# Residual dissolved metal after linear cooling

**Statement.** A dissolved metal of concentration $C$ relaxes to existing sinks during cooling at the constant rate $\beta=-dT/dt>0$:

$$\frac{dC}{dt}=-\frac{C-C_{eq}(T)}{\tau(T)},\qquad \frac1{\tau}=\omega e^{-E_m/kT},\qquad C_{eq}=C_0e^{-E_s/kT}.$$

Here $E_m$ and $E_s$ are positive energies, and $\omega$ and $C_0$ are constants. For a hot, equilibrated start and a narrow freeze-out range, the residual concentration is

$$C_{res}=C_{eq}(T_f)\,\Gamma\!\left(1+\frac{E_s}{E_m}\right),\qquad \tau(T_f)=\frac{kT_f^2}{\beta E_m}.$$

"Narrow" means that $1/T$ is replaced by its tangent at $T_f$ in both exponentials. "Hot" means that the capture integral still ahead at the start tends to infinity. Throughout, $r=E_s/E_m$, $z=E_m/kT_f$ and $C_f=C_{eq}(T_f)$.

## Problem 1. Rate of capture by precipitates

Spherical sinks of fixed radius $R$ and number density $N$ hold the dissolved metal at $C_{eq}$ on their surfaces. The profile around each sink is stationary at every instant, and its far value equals the mean concentration $C$. The diffusivity is $D=D_0e^{-E_m/kT}$. Find $\omega$.

**Answer.** $\omega=4\pi NRD_0$.

**Solution.** At distance $\rho$ from the centre, the stationary profile obeys $(\rho^2c')'=0$. With the two boundary values,

$$c(\rho)=C_{eq}+(C-C_{eq})\left(1-\frac R\rho\right).$$

The inward current through any concentric sphere is $4\pi\rho^2Dc'=4\pi RD(C-C_{eq})$. Multiplication by $N$ gives the loss per volume and time, so $1/\tau=4\pi NRD$. The activation energy of the rate is therefore that of diffusion.

## Problem 2. Solution for an arbitrary freeze-out width

Cooling starts at $T_0$ with $C=C_{eq}(T_0)$. Find the concentration left when the linear ramp is continued formally to $T=0$.

**Answer.** With the capture integral still ahead,

$$y(T)=\frac1\beta\int_0^T\frac{dT'}{\tau(T')},\qquad C_{res}=\int_0^{T_0}\frac{dC_{eq}}{dT}\,e^{-y(T)}\,dT.$$

**Solution.** Since $dT/dt=-\beta$, the definition gives $dy/dt=-1/\tau$. The rate law becomes

$$\frac{dC}{dy}=C-C_{eq},\qquad \frac{d}{dy}\left(Ce^{-y}\right)=-C_{eq}e^{-y}.$$

Integration from $y=0$ to $y_0=y(T_0)$ yields

$$C_{res}=C_{eq}(T_0)e^{-y_0}+\int_0^{y_0}C_{eq}\,e^{-y}\,dy.$$

Integrate the last term by parts. Its upper boundary term cancels the starting term, and its lower one vanishes because $C_{eq}\to0$ as $T\to0$. The answer remains.

## Problem 3. The freeze-out temperature

Replace $1/T$ by its tangent at $T_f$. Choose $T_f$ so that the capture integral ahead equals 1 there, and solve for $T_f$.

**Answer.** The condition is $\tau(T_f)=kT_f^2/(\beta E_m)$. Its unique solution is

$$T_f=\frac{E_m}{kz},\qquad z=2W\!\left(\frac{\sqrt\Lambda}{2}\right),\qquad \Lambda=\frac{\omega E_m}{k\beta},$$

where $W$ is the Lambert function on positive arguments, defined by $We^W=$ argument.

**Solution.** Let the ramp pass $T_f$ at time $t_f$. The tangent gives

$$\frac{E_m}{kT}\to z+\frac{t-t_f}{\theta},\qquad \theta=\frac{kT_f^2}{\beta E_m}.$$

Hence $1/\tau\to e^{-(t-t_f)/\theta}/\tau(T_f)$. The capture integral ahead, taken to infinite time in this tangent model, is

$$x(t)=\int_t^\infty\frac{dt'}{\tau}=\frac{\theta}{\tau(T_f)}\,e^{-(t-t_f)/\theta}.$$

Setting $x(t_f)=1$ gives $\tau(T_f)=\theta$, which is the condition. Inserting $T_f=E_m/kz$ turns it into $z^2e^z=\Lambda$. The left side rises monotonically from 0 to infinity for $z>0$, so there is one solution. The square root, $(z/2)e^{z/2}=\sqrt\Lambda/2$, identifies $z/2$ with $W$.

## Problem 4. The gamma factor

Find the residual concentration in the tangent model, first for an equilibrated start at $x=x_0$ and then for a hot start.

**Answer.**

$$C_{res}=C_f\,r\int_0^{x_0}x^{r-1}e^{-x}\,dx\;\xrightarrow{x_0\to\infty}\;C_f\,\Gamma(1+r).$$

**Solution.** By Problem 3, $x=e^{-(t-t_f)/\theta}$. The same tangent in the solubility gives

$$C_{eq}=C_fe^{-r(t-t_f)/\theta}=C_fx^r.$$

The argument of Problem 2 holds with $x$ in place of $y$, so

$$C_{res}=\int_0^{x_0}\frac{dC_{eq}}{dx}\,e^{-x}\,dx=C_f\,r\int_0^{x_0}x^{r-1}e^{-x}\,dx.$$

For $x_0\to\infty$ the integral is $\Gamma(r)$, and $r\Gamma(r)=\Gamma(1+r)$. This proves the statement. In the opposite limit $x_0\to0$, the exponential tends to 1 and $C_{res}\to C_fx_0^r=C_{eq}(T_0)$: the starting concentration is quenched in.

The dissolved concentration $C$ is compared with the solubility $C_{eq}$ during cooling, both in units of $C_f$, for a hot start in the tangent model with $r=$ 2.80 as in Problem 7. Well before $t_f$ the two curves nearly coincide. They separate around freeze-out, after which $C$ levels off towards $C_f\,\Gamma(1+r)$ while $C_{eq}$ keeps falling.

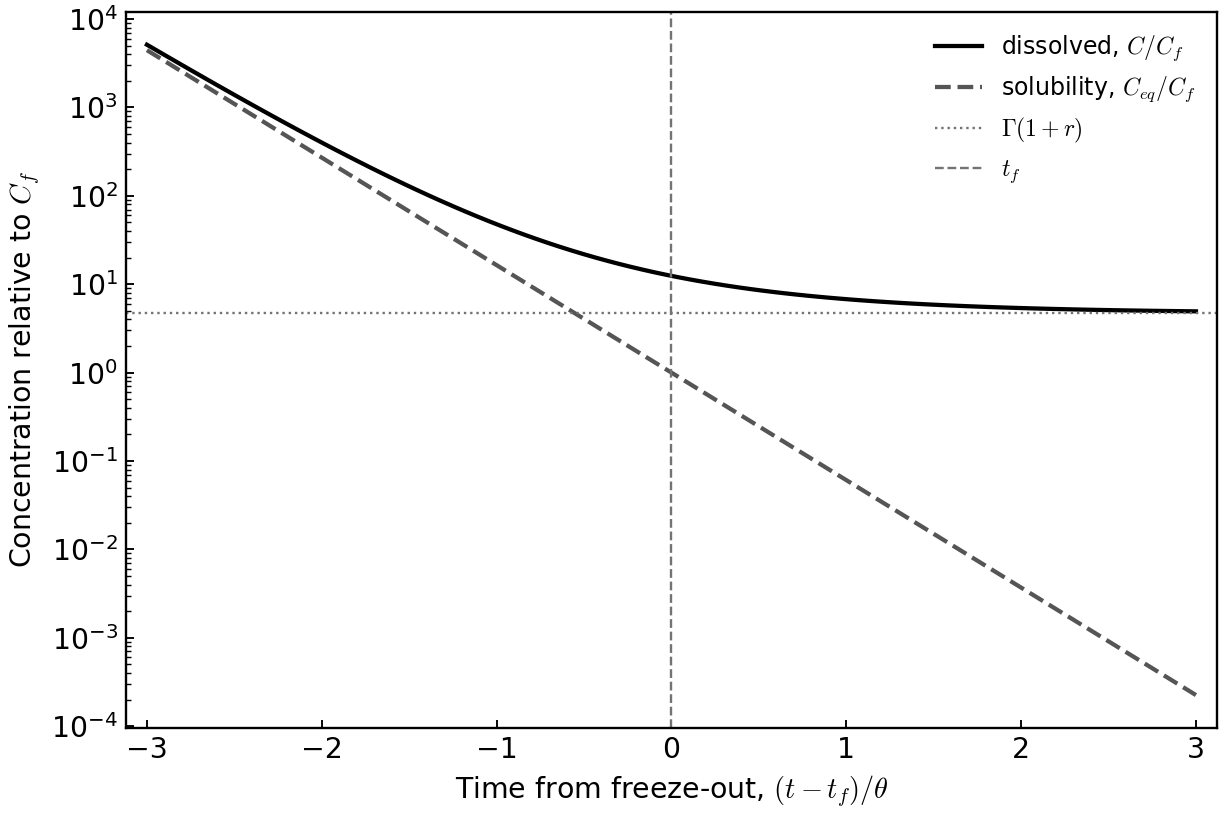

## Problem 5. Dependence on the cooling rate

At fixed sinks and energies, find the logarithmic slope of the residual concentration against $\beta$.

**Answer.**

$$\frac{d\ln C_{res}}{d\ln\beta}=\frac{rz}{z+2}.$$

**Solution.** The gamma factor does not depend on $\beta$, and $C_f=C_0e^{-rz}$. Hence $d\ln C_{res}=-r\,dz$. From $\ln\Lambda=2\ln z+z$ and $\Lambda\propto1/\beta$,

$$-d\ln\beta=\left(\frac2z+1\right)dz,\qquad \frac{dz}{d\ln\beta}=-\frac{z}{z+2}.$$

Multiplication by $-r$ gives the answer. The slope is positive, so faster cooling leaves more dissolved metal.

## Problem 6. Correction for a finite freeze-out width

For a hot start, find the first correction in $1/z$ at fixed $r$.

**Answer.** With $\psi=\Gamma'/\Gamma$,

$$C_{res}=C_f\,\Gamma(1+r)\left\{1+\frac{2r}{z}\,[1-\psi(1+r)]+O(z^{-2})\right\}.$$

**Solution.** Put $u=E_m/kT-z$, without a tangent. Then $C_{eq}=C_fe^{-ru}$. Substituting $T'=E_m/[k(z+q)]$ in the capture integral and using $\Lambda=z^2e^z$ gives

$$y(u)=\int_u^\infty\frac{e^{-q}}{(1+q/z)^2}\,dq
=e^{-u}\left[1-\frac{2(u+1)}z+O(z^{-2})\right].$$

Inversion to first order gives

$$u=-\ln y-\frac2z(1-\ln y),\qquad
e^{-ru}=y^r\left[1+\frac{2r}{z}(1-\ln y)\right].$$

For a hot start, Problem 2 gives $C_{res}=C_f\int_0^\infty e^{-ru}e^{-y}\,dy$. The integrals needed are

$$\int_0^\infty y^re^{-y}dy=\Gamma(1+r),\qquad \int_0^\infty y^r\ln y\,e^{-y}dy=\Gamma(1+r)\psi(1+r).$$

They yield the answer. As $z\to\infty$ at fixed $r$, the correction vanishes, which makes the narrow-range premise precise.

## Problem 7. Chromium in internally gettered silicon

A model silicon wafer contains dissolved chromium and internal precipitates that act as the sinks of Problem 1. It is equilibrated at 1300 K and cooled at 3 K per minute to 300 K. Find the residual dissolved chromium from these model parameters:

| Quantity | Value | Status |
|---|---:|---|
| $D_0$ | 0.01 cm$^2$/s | assumed |
| $E_m$ | 1.0 eV | assumed |
| $C_0$ | 5 × 10²⁴ cm$^{-3}$ | assumed |
| $E_s$ | 2.8 eV | assumed |
| $N$ | 10⁹ cm$^{-3}$ | assumed |
| $R$ | 50 nm | assumed |

**Answer.** The narrow-range formula gives $C_{res}=$ 7.18 × 10⁸ cm$^{-3}$, with freeze-out at $T_f=$ 854 K. Both values belong to the model with its assumed parameters.

**Solution.** Problem 1 gives $\omega=$ 628 s$^{-1}$. Problem 3 then gives $z=$ 13.6 and the stated $T_f$, where $\tau(T_f)=$ 1260 s. The remaining factors are

- solubility at freeze-out: $C_f=$ 1.53 × 10⁸ cm$^{-3}$;
- energy ratio: $r=$ 2.80;
- gamma factor: $\Gamma(1+r)=$ 4.69.

Their product $C_f\Gamma(1+r)$ is the answer. The starting concentration is $C_{eq}(T_0)=$ 6.98 × 10¹³ cm$^{-3}$, so the dissolved fraction left is 1.03 × 10⁻⁵.

**Check of the narrow range.** Without the tangent, Problem 2 reads

$$C_{res}=C_f\,r\int_{u_0}^{\infty}e^{-ru-y(u)}\,du,\qquad u_0=\frac{E_m}{kT_0}-z.$$

Integration by parts gives the capture integral in the form

$$y(u)=z^2e^z\left[\frac{e^{-(z+u)}}{z+u}-\int_{z+u}^{\infty}\frac{e^{-v}}{v}\,dv\right].$$

Numerical quadrature yields 6.57 × 10⁸ cm$^{-3}$, which is 0.915 times the narrow-range value. The first-order factor of Problem 6 is 0.918; it brings the formula closer to the quadrature.

**Check of the two ends.** At the start, the capture integral ahead is $y_0=$ 202. The starting term $C_{eq}(T_0)e^{-y_0}$ of Problem 2 is a fraction 3.2 × 10⁻⁸³ of the quadrature result, so the start is hot. At 300 K the capture integral still ahead is 1.5 × 10⁻¹². Because $Ce^{-y}$ does not fall as $y$ decreases, the continued ramp below 300 K can remove at most this fraction of the dissolved metal.

**Effect of the ramp.** Problem 5 gives a logarithmic slope of 2.44 at the stated cooling rate. Halving that rate with the same sinks multiplies the narrow-range residual by 0.183.